**Student:** I have six powder lines for LaB$_6$, made up for this exercise and rounded as readings are. The wavelength is $\lambda$ = 1.5 Å, and each angle $2\theta$ has an independent error of standard deviation $\sigma$ = 0.01°. I want the lattice.

**Lecturer:** Take the wavelength as error-free and the angle scale as free of offset, and let every nonzero reciprocal-lattice vector give a line. We carry errors to first order, with $\sigma$ in radians. Bragg's law for the spacing $d$, and its derivative with respect to $2\theta$, give

$$Q=\frac1{d^2}=\frac{4\sin^2\theta}{\lambda^2},\qquad \sigma_Q=\frac{2\sin2\theta}{\lambda^2}\,\sigma .$$

| Line | $2\theta$ (°) | $Q$ (Å$^{-2}$) | $\sigma_Q$ (Å$^{-2}$) | $Q/Q_1$ |
|---|---|---|---|---|
| 1 | 20.78 | 0.05782 | 5.5 × 10⁻⁵ | 1 |
| 2 | 29.57 | 0.11577 | 7.7 × 10⁻⁵ | 2.002 |
| 3 | 36.43 | 0.17370 | 9.2 × 10⁻⁵ | 3.004 |
| 4 | 42.31 | 0.23154 | 1.0 × 10⁻⁴ | 4.004 |
| 5 | 47.58 | 0.28928 | 1.1 × 10⁻⁴ | 5.003 |
| 6 | 52.45 | 0.34715 | 1.2 × 10⁻⁴ | 6.004 |

**Student:** The ratios round to 1 through 6. That is primitive cubic: $Q=NA$, with $N=h^2+k^2+l^2$, $A=1/a^2$ and indices 100, 110, 111, 200, 210, 211.

**Lecturer:** Then minimise $\chi^2=\sum w(Q-NA)^2$ over the lines, with fixed weights $w=1/\sigma_Q^2$. The solution is linear in the $Q$ values, so their variances add with squared coefficients:

$$A=\frac{\sum wNQ}{\sum wN^2},\qquad \sigma_A^2=\frac{\sum w^2N^2\sigma_Q^2}{(\sum wN^2)^2}=\frac1{\sum wN^2}.$$

From $a=A^{-1/2}$ follows $\sigma_a=a^3\sigma_A/2$. Inserting $N\approx Q/A$ and $Q/\sigma_Q=\tan\theta/\sigma$ gives

$$\frac{\sigma_a}{a}\approx\frac{\sigma}{2\sqrt{\sum\tan^2\theta}},$$

so the highest angles count most.

**Student:** I get $a$ = 4.1569 ± 0.0004 Å, with $\chi^2$ = 3.03 for five degrees of freedom. Surely that settles it.

**Lecturer:** Try a primitive tetragonal cell with $a_t=a/\sqrt2$ = 2.9394 Å and $c_t=a$. Its lines lie at

$$Q=\frac{H^2+K^2}{a_t^2}+\frac{L^2}{c_t^2}=\frac{2(H^2+K^2)+L^2}{a^2}.$$

Your six become 001, 100, 101, 110 together with 002, 111 and 102. Again $\chi^2$ = 3.03.

**Student:** An accident of a short list. I would measure to higher angles.

**Lecturer:** That cannot help. The identity

$$(H+K)^2+(H-K)^2+L^2=2(H^2+K^2)+L^2$$

makes every tetragonal line a cubic one. Conversely, among three integers two have the same parity. Call those $h$ and $k$; then $H=(h+k)/2$, $K=(h-k)/2$ and $L=l$ are integers, and every cubic line is a tetragonal one. The two quadratic forms represent the same numbers, so the positions coincide at all orders.

**Student:** Then it is one lattice described with different axes.

**Lecturer:** A change of primitive basis preserves the cell volume, but $a_t^2c_t=a^3/2$. The lattices are distinct.

**Student:** You forced the axial ratio, though. Let both edges float.

**Lecturer:** Write $Q=(H^2+K^2)U+L^2V$, with $U=1/a_t^2$ and $V=1/c_t^2$, and omit line 4, which has two inequivalent indexings. Let $X$ have rows $(H^2+K^2,\,L^2)$, let $W$ be the diagonal matrix of weights, and let $\mathbf Q$ be the column of data. Least squares gives

$$\begin{pmatrix}U\\V\end{pmatrix}=CX^TW\mathbf Q,\qquad C=(X^TWX)^{-1}.$$

The data have covariance $W^{-1}$, so the parameters have covariance $CX^TW\,W^{-1}\,WXC=C$. The ratio $r=c_t/a_t=\sqrt{U/V}$ changes by $\delta r/r=(\delta U/U-\delta V/V)/2$, whence

$$\frac{\sigma_r^2}{r^2}=\frac14\left(\frac{C_{11}}{U^2}+\frac{C_{22}}{V^2}-\frac{2C_{12}}{UV}\right).$$

The edges have errors $a_t^3\sqrt{C_{11}}/2$ and $c_t^3\sqrt{C_{22}}/2$.

**Student:** Now $a_t$ = 2.9391 ± 0.0006 Å, $c_t$ = 4.1579 ± 0.0011 Å and $r$ = 1.4147 ± 0.0006. That is within one standard deviation of $\sqrt2$.

**Lecturer:** A departure from $\sqrt2$ would split line 4 by $Q_{110}-Q_{002}=2/a_t^2-4/c_t^2=2(r^2-2)/c_t^2$. Better angles can tighten the bound on such a distortion, but at $r=\sqrt2$ no precision separates the two lattices.

The angle $2\theta$ of the tetragonal lines 110 and 002 is plotted against $r$ with $c_t=a$ = 4.1569 Å held fixed, and the point is your line 4, placed at the fitted ratio. The two lines cross at $r=\sqrt2$, exactly where the cubic line 200 lies. A departure from that ratio by $\sigma_r$ = 0.0006 would split them by only about 0.02°.

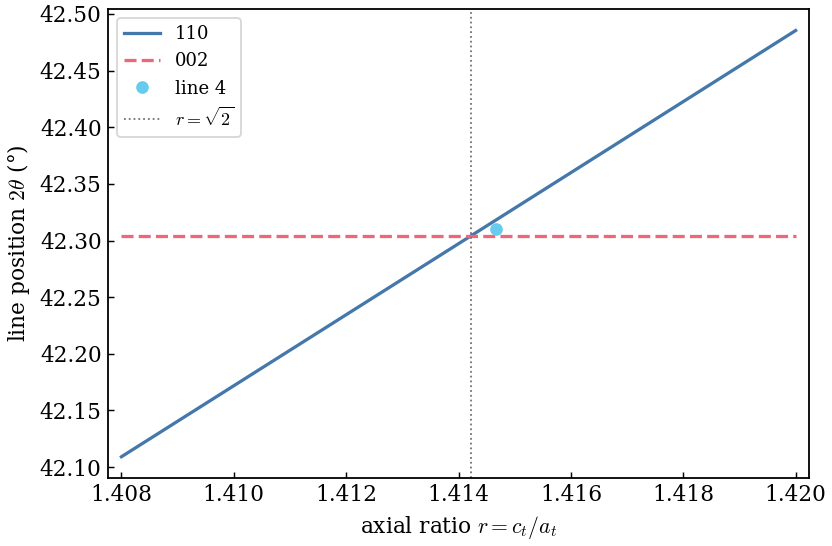

**Student:** Is this peculiar to cubic cells?

**Lecturer:** No. A hexagonal lattice with edges $a_h,c_h$ and a primitive orthorhombic one with edges $a_h/2,\ \sqrt3a_h/2,\ c_h$ give, respectively,

$$Q=\frac{4(h^2+hk+k^2)}{3a_h^2}+\frac{l^2}{c_h^2},\qquad Q=\frac{4(3H^2+K^2)}{3a_h^2}+\frac{L^2}{c_h^2}.$$

Setting $H=k/2$, $K=h+k/2$, $L=l$ turns the second into the first, and matches the integer pairs $(H,K)$ one to one with the pairs $(h,k)$ with even $k$. If $k$ is odd and $h$ even, swap them. If both are odd, use $(-h,\,h+k)$. Neither move changes $h^2+hk+k^2$, so these line lists coincide too.

**Student:** Then how do I choose between my two cells?

**Lecturer:** Add information other than positions. Take a pore-free density, also made up for the exercise, of $\rho$ = 4.69 ± 0.05 g/cm³, with an error independent of the angles, and a formula mass $M$ = 203.8 amu. Assume the composition LaB$_6$ with fully occupied sites. A cell of volume $v$ must then hold a whole number $Z=\rho v/M$ of formula units. Both candidate volumes scale as $a^3$, so

$$\frac{\sigma_Z^2}{Z^2}=\frac{\sigma_\rho^2}{\rho^2}+9\,\frac{\sigma_a^2}{a^2}.$$

**Student:** The cubic cell has $Z$ = 0.995 ± 0.011, the tetragonal one 0.498 ± 0.005. It would hold half a lanthanum atom.

**Lecturer:** So under that assumption the tetragonal cell is excluded and the cubic one survives. Its edge agrees within one standard deviation with the compiled value of 4.15692 Å (Tsubota 2017).